\section*{Iron segregation between a lightly doped layer and a p$^+$ substrate}

\textbf{Setting.} Boron-doped silicon model at 500 $^\circ$C. Layer (index 1): $N_1=$ 10¹⁵ cm$^{-3}$ boron. Substrate (index 2): $N_2=$ 10¹⁸ cm$^{-3}$. Define $k$ as total dissolved iron density in the substrate divided by that in the layer, both outside the junction's space charge.

\textbf{Premises.} Equilibrium; non-degenerate carriers; ionized, immobile boron; iron far more dilute than boron, so unpaired boron is $B_j=N_j$. Standard states and the constants below are equal on both sides.

\textbf{Result.} Neutral iron has equal density $C_0$ on both sides. Mass action gives
\begin{equation}
[\mathrm{Fe}^+]_j=C_0\frac{p_j}{p_T},\qquad
[\mathrm{FeB}]_j=K N_j[\mathrm{Fe}^+]_j .
\end{equation}
Here $p_T$ is the hole density at which neutral and positive iron are equal, and $K$ is the pairing constant. Summing the three forms,
\begin{equation}
k=\frac{1+A}{1+D},\quad
A=\frac{p_2}{p_T}(1+KN_2),\quad
D=\frac{p_1}{p_T}(1+KN_1).
\end{equation}
Neutrality, $p_j-n_i^2/p_j=N_j$, gives
\begin{equation}
p_j=\frac{N_j}{2}+\sqrt{\frac{N_j^2}{4}+n_i^2}.
\end{equation}
Assumed at 500 $^\circ$C: $n_i=$ 10¹⁷ cm$^{-3}$, $p_T=$ 5 × 10¹⁷ cm$^{-3}$, $K=$ 2 × 10⁻¹⁹ cm$^3$. Then $k=$ 2.85.

\section*{Question}
Predict the sign and size of the change in $k$ when, separately:
\begin{enumerate}
\item substrate boron is doubled;
\item layer boron is raised tenfold;
\item the temperature falls to 400 $^\circ$C;
\item $C_0$ is doubled, with iron still dilute.
\end{enumerate}
For (3), assume $n_i\propto e^{-E_n/k_BT}$, $p_T\propto e^{-E_p/k_BT}$, $K\propto e^{E_b/k_BT}$, with assumed energies $E_n=$ 0.6 eV, $E_p=$ 0.4 eV, $E_b=$ 0.6 eV.

\section*{Reasoning}
\textbf{(1) Up.} Set $p_2\approx N_2$. Holes and pairing partners both double, so $A$ grows by
\begin{equation}
f=\frac{2(1+2KN_2)}{1+KN_2}>2 .
\end{equation}
The neutral share does not grow: $k$ rises by $(1+fA)/(1+A)$, which is less than $f$.

\textbf{(2) Slightly down.} Since $N_1\ll n_i$, $p_1\approx n_i+N_1/2$: thermal carriers set the hole density. To first order in the added boron $\Delta N_1=9N_1$,
\begin{equation}
\frac{\Delta k}{k}\approx-\frac{\Delta N_1\left(\tfrac12+Kn_i\right)}{p_T+n_i}.
\end{equation}

\textbf{(3) Up.} Boron holds $p_2$ near $N_2$, while $p_T$ falls by a factor 2.44 and $K$ rises by a factor 3.81. Thus $A$ rises. In the layer $p_1\approx n_i$, and $n_i/p_T$ falls because $E_n>E_p$. Thus $D$ falls. For the size, use at each temperature
\begin{equation}
k\approx\frac{1+N_2(1+KN_2)/p_T}{1+n_i/p_T}.
\end{equation}

\textbf{(4) No change.} $C_0$ multiplies both totals and cancels.

\section*{Calculation}
The estimates use the approximations above; the full values use equations (2) and (3). Primes mark the changed state.

\begin{center}
\begin{tabular}{lccc}
Change & $k'/k$, estimate & $k'/k$, full & $k'$ \\
\hline
(1) $2N_2$ & 1.94 & 1.93 & 5.51 \\
(2) $10N_1$ & 0.992 & 0.992 & 2.83 \\
(3) 400 $^\circ$C & 3.00 & 2.98 & 8.49 \\
(4) $2C_0$ & 1 & 1 & 2.85
\end{tabular}
\end{center}

Each estimate agrees with the full value within 2 percent. In this model, cooling raises $k$ more than doubling the substrate boron does.

The curves for cooling and for doubled substrate boron cross as the layer doping rises, so cooling has the larger effect only when the layer is doped lightly enough. Plotted is the full $k$ against $N_1$, with $N_2$ fixed at 10¹⁸ cm$^{-3}$ or at twice that value, and the temperature at 500 or 400 $^\circ$C. Each curve is nearly flat at low $N_1$, where thermal carriers set the hole density in the layer, and falls once the layer's boron takes over.

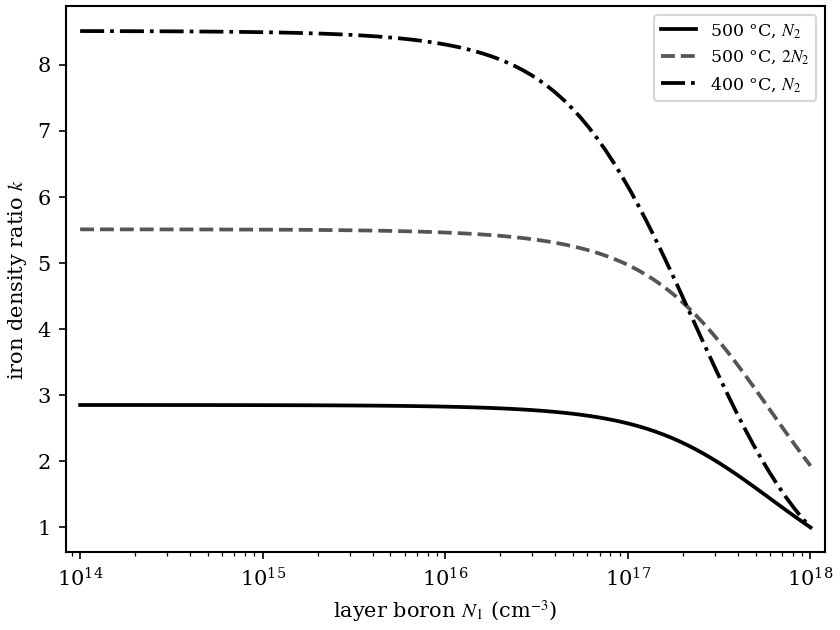

